\section*{Fixing the filling on average: limits and crossovers}

\subsection*{Variables and scales}

I take one site of an SU($N$) Mott state with $N$ degenerate fermion flavours, number operator $n$, and an integer target filling $Q$ with $0<Q<N$. Hopping is set to zero throughout. Logarithms are natural, and I write
\begin{equation}
q=\frac{Q}{N},\qquad w=q(1-q),\qquad v=Nw .
\end{equation}
The repulsion is $H=\frac{U}{2}(n-Q)^2$ with $U>0$; terms linear in $n$ go into the chemical potential, which keeps $\langle n\rangle=Q$. The two energies $U$ and $k_BT$ form one ratio, so
\begin{equation}
\frac{S}{k_B}=f(N,Q,x),\qquad x=\frac{U}{k_BT}.
\end{equation}
Three parameters need limits: $N$, $Q$ and $x$. I start with the hard constraint $n=Q$, which is $x\to\infty$.

\subsection*{What the average constraint counts}

The projector is an integral over a constraint angle,
\begin{equation}
P=\int_{-\pi}^{\pi}\frac{d\theta}{2\pi}\,e^{i\theta(n-Q)},\qquad
\mathrm{Tr}\,P=\int_{-\pi}^{\pi}\frac{d\theta}{2\pi}\,e^{-i\theta Q}(1+e^{i\theta})^N=\binom NQ .
\end{equation}
The integrand is entire and $2\pi$-periodic, so I may shift $\theta\to\theta-i\lambda$. The exponent at $\theta=0$ is then $N\ln(1+e^\lambda)-\lambda Q$. It is stationary at $e^\lambda=q/(1-q)$, where it equals $Ns(q)$ with $s=-q\ln q-(1-q)\ln(1-q)$. Hence
\begin{equation}
\binom NQ=e^{Ns(q)}\int_{-\pi}^{\pi}\frac{d\theta}{2\pi}\,e^{-i\theta Q}\left(1-q+qe^{i\theta}\right)^N .
\end{equation}
Mean field keeps the prefactor and drops the integral. The integral is the binomial probability $p_Q$ of finding $n=Q$ when each flavour is filled independently with probability $q$. The entropy error, in units of $k_B$, is therefore
\begin{equation}
\Delta\equiv Ns(q)-\ln\binom NQ=-\ln p_Q>0 .
\end{equation}
Mean field overcounts by the logarithm of the inverse weight in the physical sector. For $N=2$, $Q=1$ I have $p_Q=1/2$: mean field gives $2\ln2$ instead of $\ln2$.

\subsection*{Large $N$ at fixed $q$}

Since $|1-q+qe^{i\theta}|^2=1-2w(1-\cos\theta)$, the integrand peaks at $\theta=0$. Its exponent there is
\begin{equation}
-\frac{v\theta^2}{2}-\frac{iv(1-2q)\theta^3}{6}+\frac{v(1-6w)\theta^4}{24}+\dots
\end{equation}
The Gaussian integral gives $(2\pi v)^{-1/2}$. With $\langle\theta^4\rangle=3/v^2$ and $\langle\theta^6\rangle=15/v^3$, the quartic term and half the squared cubic term add
\begin{equation}
\frac{1-6w}{8v}-\frac{5(1-4w)}{24v}=-\frac{1-w}{12v}.
\end{equation}
So, at fixed $q$,
\begin{equation}
\Delta=\frac12\ln(2\pi v)+\frac1{12v}-\frac1{12N}+O(N^{-2}).
\end{equation}
The absolute error grows as $\frac12\ln N$, while the relative error $\Delta/(Ns)$ falls as $\ln N/N$.

\subsection*{Large $N$ at fixed $Q$}

Here $q\to0$ and $v\to Q$, so $1/v$ stays finite and the previous expansion is not controlled by $N$. I expand directly:
\begin{align}
Ns&=Q\ln\frac NQ+Q-\frac{Q^2}{2N}+O(N^{-2}),\\
\ln\binom NQ&=Q\ln N-\ln Q!-\frac{Q(Q-1)}{2N}+O(N^{-2}).
\end{align}
The difference is
\begin{equation}
\Delta=Q-Q\ln Q+\ln Q!-\frac{Q}{2N}+O(N^{-2}).
\end{equation}
For $Q=1$ the error tends to 1, and the relative error decays as $1/\ln N$. Nearly full sites follow from $Q\to N-Q$, which leaves $\Delta$ unchanged.

For $Q\gg1$, Stirling's formula turns the leading part into $\frac12\ln(2\pi Q)$, which joins the fixed-$q$ result. I place the crossover where the expansion parameter $1/v$ is one:
\begin{equation}
Q_\times=\frac N2\left(1-\sqrt{1-\frac4N}\right),\qquad N\ge4 .
\end{equation}

\subsection*{Finite repulsion: a soft constraint}

The Boltzmann factor is a projector with a Gaussian weight on the angle,
\begin{equation}
e^{-x(n-Q)^2/2}=\int_{-\infty}^{\infty}\frac{d\phi}{\sqrt{2\pi x}}\,e^{-\phi^2/(2x)}\,e^{i\phi(n-Q)} .
\end{equation}
As $x\to\infty$ the weight, folded into one period, becomes flat and $P$ returns. With $\delta=n-Q$, let
\begin{equation}
Z=\sum_n\binom Nn e^{\lambda\delta-x\delta^2/2},\qquad \langle\delta\rangle=0,\qquad \frac{S}{k_B}=\ln Z+\frac x2\langle\delta^2\rangle .
\end{equation}

\emph{Small $x$.} Let $F(x)=\ln Z$ with $\lambda$ adjusted to keep $\langle\delta\rangle=0$. Then $F'=-\frac12\langle\delta^2\rangle$, so $S/k_B=F-xF'$ and $d(S/k_B)/dx=-xF''$. Following $\lambda(x)$ gives
\begin{equation}
F''=\frac14\left[\mathrm{Var}(\delta^2)-\frac{\mathrm{Cov}(\delta^2,\delta)^2}{\mathrm{Var}(\delta)}\right]\ge0 ,
\end{equation}
so $S$ never rises with $x$. At $x=0$ the binomial moments reduce this to $F''=\frac12v^2(1-1/N)$, and
\begin{equation}
\frac{S}{k_B}=Ns(q)-\frac{x^2v^2}{4}\left(1-\frac1N\right)+O(x^3).
\end{equation}
The mean-field entropy is thus the entropy of a site whose repulsion is irrelevant, $k_BT\gg U$ at fixed $v$.

\emph{Large $x$.} The sectors $Q\pm1$ enter first. The condition on $\langle n\rangle$ makes their weights equal, and their product does not depend on $\lambda$. This gives
\begin{equation}
\frac{S}{k_B}=\ln\binom NQ+g\,(x+2)\,e^{-x/2}+O(xe^{-x}),\qquad
g^2=\frac{Q(N-Q)}{(Q+1)(N-Q+1)} .
\end{equation}

\emph{Between.} If $v\gg1$ and $x\ll1$, I replace the binomial by a normal density and the sum by an integral:
\begin{equation}
\frac{S}{k_B}\simeq Ns(q)-\frac12\ln(1+xv)+\frac{xv}{2(1+xv)} .
\end{equation}
The first crossover is at $xv=1$, or $k_BT_1=vU$. For $xv\gg1$ the entropy becomes $Ns-\frac12\ln(xv)+\frac12$. Extrapolated, this line meets the projected value $Ns-\frac12\ln(2\pi v)$ at $x=2\pi e$, or $k_BT_2=U/(2\pi e)$. For $v\gg1$ the constraint therefore sets in over a temperature range $T_1/T_2=2\pi e\,v$.

\subsection*{Numbers for $^{87}$Sr in the SU(10) Mott state}

Now $N=$ 10. The table lists entropies in units of $k_B$ under the hard constraint. $\Delta_1$ is the Gaussian term $\frac12\ln(2\pi v)$, and $\Delta_2$ adds $1/(12v)-1/(12N)$.

\begin{center}
\begin{tabular}{ccccccc}
$Q$ & $v$ & $Ns$ & $\ln\binom NQ$ & $\Delta$ & $\Delta_1$ & $\Delta_2$\\ \hline
1 & 0.9 & 3.251 & 2.303 & 0.948 & 0.866 & 0.951\\
2 & 1.6 & 5.004 & 3.807 & 1.197 & 1.154 & 1.198\\
3 & 2.1 & 6.109 & 4.787 & 1.321 & 1.290 & 1.321\\
4 & 2.4 & 6.730 & 5.347 & 1.383 & 1.357 & 1.383\\
5 & 2.5 & 6.931 & 5.529 & 1.402 & 1.377 & 1.402
\end{tabular}
\end{center}

The filling crossover is at $Q_\times=$ 1.13, so one atom per site lies on the small-$v$ side and two atoms on the other. For one atom the physical sector carries a weight $p_Q=$ 0.387 in the mean-field state. The step from $\Delta_1$ to $\Delta_2$ brings the estimate closer to $\Delta$ there.

For the temperature scales I keep $Q=1$ and assume $U/h=$ 3000 s$^{-1}$ and $T=$ 5 × 10⁻⁹ K; what follows belongs to this model. The scales are $T_1=$ 1.30 × 10⁻⁷ K and $T_2=$ 8.43 × 10⁻⁹ K. Since $v<1$, there is no window $1/v\ll x\ll1$, and I use $T_1$ and $T_2$ as two markers at which to evaluate the sum for $Z$. Cooling to $T_1$ has removed a fraction 0.0962 of the mean-field excess $\Delta$; cooling to $T_2$ has removed 0.9974. Because $S$ is monotonic in $x$, the half-way point lies between them.

Most of the excess entropy disappears between $T_1$ and $T_2$. The curve gives the fraction of $\Delta$ that remains, $(S/k_B-\ln N)/\Delta$, from the full sum for $Z$ as the temperature varies, with $N=$ 10, $Q=1$ and $U/h=$ 3000 s$^{-1}$ held fixed. The value 1 is the mean-field entropy and 0 is the hard constraint.

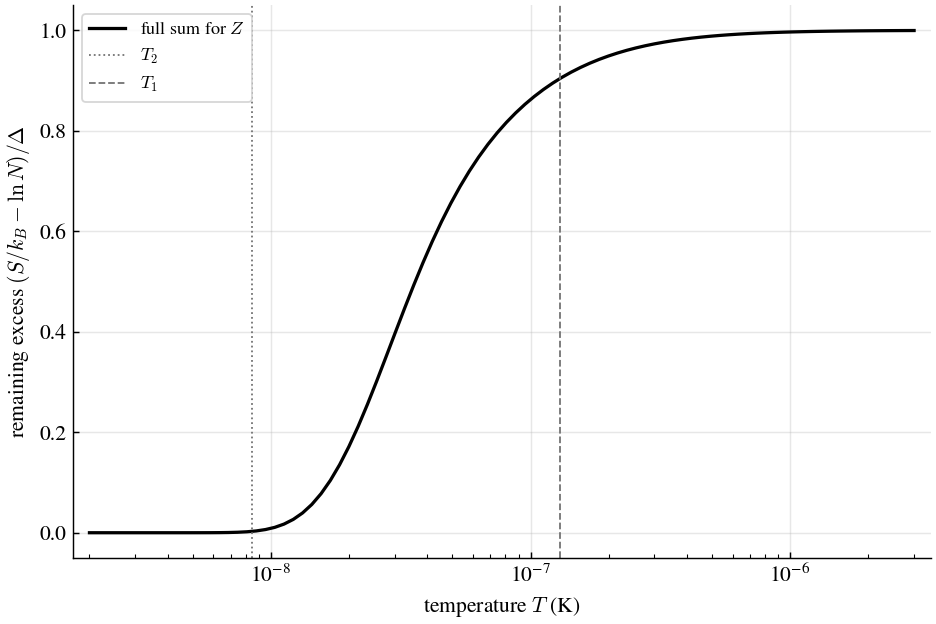

The assumed temperature is below $T_2$, with $x=$ 28.8. The entropy exceeds $k_B\ln N$ by 1.15 × 10⁻⁵ $k_B$, whereas fixing the filling on average would exceed it by 0.948 $k_B$.